MASS REVERSAL OF CONFINED HEAVY AND LIGHT HOLES

Conventions and premises. Hole energies are counted positive going down from the valence-band edge. The axes x, y, z lie along the cubic axes, and z = [001] is the growth direction. The free-electron mass is m0, and A = ħ²/(2m0). The matrices Jx, Jy, Jz are the dimensionless angular-momentum matrices for J = 3/2, in the basis of Jz eigenstates +3/2, +1/2, −1/2, −3/2. States with Jz = ±3/2 are called heavy and those with Jz = ±1/2 light. The split-off band and all more distant bands enter through the Luttinger parameters γ1, γ2, γ3 alone. The hole Hamiltonian of the unstrained crystal is then

H = A [ (γ1 + 5γ2/2) k² − 2γ2 (kx²Jx² + ky²Jy² + kz²Jz²) − 2γ3 ( kx ky (JxJy + JyJx) + ky kz (JyJz + JzJy) + kz kx (JzJx + JxJz) ) ].

The parameters satisfy γ2 > 0, γ3 > 0 and γ1 > 2γ2. The in-plane wavevector obeys k∥² = kx² + ky². An energy A g k² defines the inverse mass g = m0/m.

PROBLEM 1. Motion along the growth axis

Set kx = ky = 0. Find the inverse masses of heavy and light holes along z.

Solution. With k along z the Hamiltonian contains no matrix other than Jz², so it is diagonal:

H = A kz² (γ1 + 5γ2/2 − 2γ2 Jz²).

For Jz = ±3/2, Jz² = 9/4 and the bracket is γ1 + 5γ2/2 − 9γ2/2 = γ1 − 2γ2. For Jz = ±1/2, Jz² = 1/4 and it is γ1 + 5γ2/2 − γ2/2 = γ1 + 2γ2. Hence

heavy: m0/m_z = γ1 − 2γ2 ≡ γh,
light: m0/m_z = γ1 + 2γ2 ≡ γl.

Since γ2 > 0, γh < γl: the heavy hole has the larger mass along z, which is the origin of its name.

PROBLEM 2. The in-plane masses of decoupled bands

Keep only the diagonal elements of H in the Jz basis. Find the in-plane inverse masses and compare their order with that of Problem 1.

Solution. The diagonal elements of Jx² and Jy² are equal by rotation about z, and Jx² + Jy² + Jz² = J(J + 1) = 15/4. Therefore

⟨Jx²⟩ = ⟨Jy²⟩ = (15/4 − Jz²)/2,

which is 3/4 for heavy and 7/4 for light states. The products multiplying γ3 have no diagonal elements: JzJx + JxJz and JyJz + JzJy change Jz by one unit, and JxJy + JyJx changes it by two. The coefficients of A k∥² are thus

heavy: m0/m∥ = γ1 + 5γ2/2 − 3γ2/2 = γ1 + γ2,
light: m0/m∥ = γ1 + 5γ2/2 − 7γ2/2 = γ1 − γ2.

The order is reversed. The band that is heavy along z is the lighter one in the plane, because γ1 + γ2 > γ1 − γ2.

A sum rule shows why. For either band, the inverse masses along the three axes add to

heavy: (γ1 − 2γ2) + 2(γ1 + γ2) = 3γ1,
light: (γ1 + 2γ2) + 2(γ1 − γ2) = 3γ1.

The sum is the same for both, so the band with the smaller inverse mass along z must have the larger one in the plane.

PROBLEM 3. What decoupling leaves out

Find the off-diagonal elements of H. Then show that the in-plane values of Problem 2 are not the masses of the unstrained bulk crystal along x.

Solution. The matrix elements of Jx and Jy between neighbouring states give two couplings. The first links +3/2 to +1/2:

S = −A√3 · 2γ3 kz (kx − i ky).

The pair −1/2, −3/2 has the same element with opposite sign. The second links +3/2 to −1/2, and also +1/2 to −3/2:

R = −A√3 γ2 (kx² − ky²) + 2iA√3 γ3 kx ky.

The elements between +1/2 and −1/2 and between +3/2 and −3/2 vanish.

For k along x in the bulk, S = 0 and R = −A√3 γ2 kx². The states +3/2 and −1/2 form a two-by-two block with diagonal elements A kx² (γ1 + γ2) and A kx² (γ1 − γ2). Its eigenvalues are

A kx² [ γ1 ± √(γ2² + 3γ2²) ] = A kx² (γ1 ± 2γ2).

These are the inverse masses found along z, as cubic symmetry demands. In the bulk, |R| is √3/2 times the separation 2Aγ2 kx² of the diagonal elements it connects, however small kx is, since both grow as kx². The diagonal values acquire a meaning when heavy and light levels are separated at k∥ = 0. Then R, being of second order in k∥, changes a nondegenerate level energy only in order k∥⁴. The coupling S, being of first order in k∥, still contributes in order k∥² and has to be examined.

PROBLEM 4. Separating the levels by confinement and strain

A layer of thickness L has hard walls at z = 0 and z = L. It is strained equally along x and y, ε_xx = ε_yy = ε, and its top surface is free of stress. In hole energy, the strain Hamiltonian apart from a common shift is

H_s = b [ ε_xx (Jx² − 5/4) + ε_yy (Jy² − 5/4) + ε_zz (Jz² − 5/4) ], with b < 0.

Find the levels at k∥ = 0.

Solution. Vanishing normal stress along z means C11 ε_zz + 2C12 ε = 0, so

ε_zz = −2 (C12/C11) ε.

Because the three brackets in H_s add to zero, H_s = b (ε_zz − ε)(Jz² − 5/4). The last factor is +1 for heavy and −1 for light states. With

Δ = −2b (ε_zz − ε) = 2b ε (1 + 2C12/C11),

heavy holes shift by −Δ/2 and light holes by +Δ/2. Compression has ε < 0; with b < 0 this makes Δ > 0 and lowers the hole energy of the heavy states.

The hard walls select the functions √(2/L) sin(nπz/L), n = 1, 2, 3, …, for which kz² = n²π²/L². Define E0 = Aπ²/L² and δ = Δ/E0. Then

heavy: E_hn = E0 (γh n² − δ/2),
light: E_ln = E0 (γl n² + δ/2).

The lowest levels are separated by E_l1 − E_h1 = E0 (4γ2 + δ). In a compressed layer confinement and strain act in the same direction, and the hole ground state is heavy.

PROBLEM 5. The in-plane mass with the coupling restored

Find the coefficient of k∥² in the energy of the lowest heavy subband, including S. State when the decoupled value γ1 + γ2 is recovered.

Solution. In S the factor kz is the operator −i d/dz. Between the lowest function and the nth one,

|⟨n|kz|1⟩| = 4n / [L (n² − 1)] for even n,

and zero for odd n. Second-order perturbation theory therefore lowers the energy of the heavy subband by

Σ |⟨n|S|1⟩|² / (E_ln − E_h1), with |⟨n|S|1⟩|² = 12γ3² A² k∥² · 16n² / [L² (n² − 1)²].

No term of order k∥² mixes the two heavy states: a path from +3/2 to −3/2 needs one factor S and one factor R, and is of order k∥³. Dividing the shift by A k∥² gives

m0/m∥ = γ1 + γ2 − (192γ3²/π²) Σ n² / { (n² − 1)² [γl n² − γh + δ] }, n = 2, 4, 6, …

To sum the series, write γl n² − γh + δ = γl (n² − q²) with q² = (γh − δ)/γl. Partial fractions give

n² / [(n² − 1)² (n² − q²)] = 1/[(1 − q²)(n² − 1)²] + [q²/(1 − q²)²] [1/(n² − q²) − 1/(n² − 1)].

The cotangent series supplies

Σ 1/(n² − q²) = 1/(2q²) − (π/4q) cot(πq/2).

At q = 1 this is 1/2, and its derivative with respect to q² at q = 1 gives Σ 1/(n² − 1)² = (π² − 8)/16. Collecting terms,

m0/m∥ = γ1 + γ2 − (12γ3²/γl) F(q),
F(q) = 1/(1 − q²) − 4q cot(πq/2) / [π (1 − q²)²].

If δ > γh, then q = iκ with κ² = (δ − γh)/γl, and the same function reads

F = 1/(1 + κ²) − 4κ coth(πκ/2) / [π (1 + κ²)²].

Two consequences follow.

(a) For δ → ∞ the second term falls off faster than the first, so F → 1/κ² and the correction tends to 12γ3²/δ. It vanishes in this limit, and the decoupled result m0/m∥ = γ1 + γ2 is recovered.

(b) For δ = 0 the correction depends on γ1, γ2 and γ3 but not on L. A thinner unstrained well raises the level separation and the squared coupling by the same factor 1/L². Within this model, narrowing the well without strain does not bring the in-plane mass to its decoupled value.

PROBLEM 6. Heavy holes in a compressed Ge/SiGe well

A germanium well of thickness L = 16 nm is compressed in the plane by SiGe barriers to ε = −0.6 %. Treat the barriers as hard walls. The elastic constants of Ge are C11 = 129 GPa and C12 = 48 GPa (compiled values, Råsander 2015). The remaining parameters are assumed: γ1 = 13, γ2 = 4.5, γ3 = 5.5 and b = −2.2 eV. Find the heavy-hole masses, test whether the reversal survives the coupling, and find the orbital spacing of a circular quantum dot with in-plane oscillator length ℓ = 40 nm.

Solution.

Step 1: level separation. The stress-free condition gives ε_zz = 0.447 %, and the strain splitting is Δ = 46.0 meV. The confinement unit is E0 = 1.47 meV, so δ = 31.3. The lowest light level lies E0 (4γ2 + δ) = 72.5 meV above the lowest heavy level.

Step 2: decoupled masses. Problems 1 and 2 give, in units of m0:

Heavy, along z: 1/(γ1 − 2γ2) = 0.250
Heavy, in plane: 1/(γ1 + γ2) = 0.0571
Light, along z: 1/(γ1 + 2γ2) = 0.0455
Light, in plane: 1/(γ1 − γ2) = 0.118

The first and third lines show the usual order, the second and fourth the reversed one.

Step 3: coupled heavy-hole mass. Here δ exceeds γh, so the form with κ applies, with κ = 1.11. The correction to the inverse mass is −2.41, and

m0/m∥ = 15.1, m∥ = 0.0663 m0.

The coupling makes the heavy hole heavier in the plane than the decoupled value, by a factor 1.16. The in-plane mass nevertheless stays below the mass along z, by a factor 3.77. For the same Luttinger parameters without strain, the formula would give m∥ = 0.0703 m0 at any thickness.

The plot below shows the in-plane inverse mass of the lowest heavy subband against δ, with γ1 = 13, γ2 = 4.5 and γ3 = 5.5 held fixed. It rises from 14.2 at δ = 0 towards the decoupled value 17.5, but the approach is slow: a clear gap remains at the δ of this well and even at the right edge of the plot.

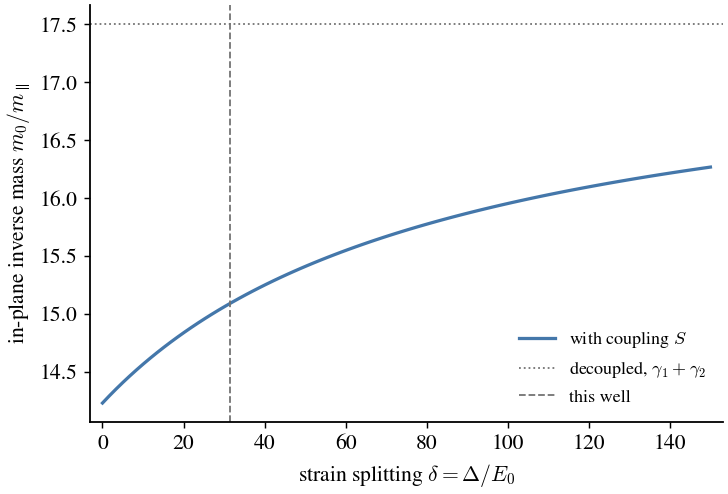

Step 4: coupled light-hole mass. The lowest light subband couples through S to the heavy subbands with even n. The derivation of Problem 5 carries over with γh and γl exchanged and δ replaced by −δ:

m0/m∥ = γ1 − γ2 − (12γ3²/γh) F(q), q² = (γl + δ)/γh.

It requires that q not be an even integer, since otherwise a heavy level coincides with the light one. Here q = 3.65, which lies between 2 and 4. The heavy level n = 2 lies below the light level and pushes it up; the levels n = 4, 6, … lie above and push it down. The sum gives m0/m∥ = 11.3, or m∥ = 0.0885 m0. This exceeds the coupled heavy-hole value, so the reversal survives in this model well.

Step 5: quantum dot. Let a harmonic in-plane potential act on the heavy subband, and keep its dispersion to order k∥². The oscillator length obeys ℓ² = ħ/(m∥ω), so the orbital spacing is

ħω = ħ²/(m∥ℓ²) = 0.719 meV.

Using the heavy-hole mass along z by mistake would give 0.190 meV at the same ℓ. The decoupled in-plane mass would give 0.833 meV. For a fixed dot size the orbital spacing is proportional to the in-plane inverse mass, so the mass reversal enters it directly.

The numerical masses and energies belong to the model with the assumed γ1, γ2, γ3 and b. The general result for decoupled (001) bands is

heavy: m0/m_z = γ1 − 2γ2, m0/m∥ = γ1 + γ2,
light: m0/m_z = γ1 + 2γ2, m0/m∥ = γ1 − γ2.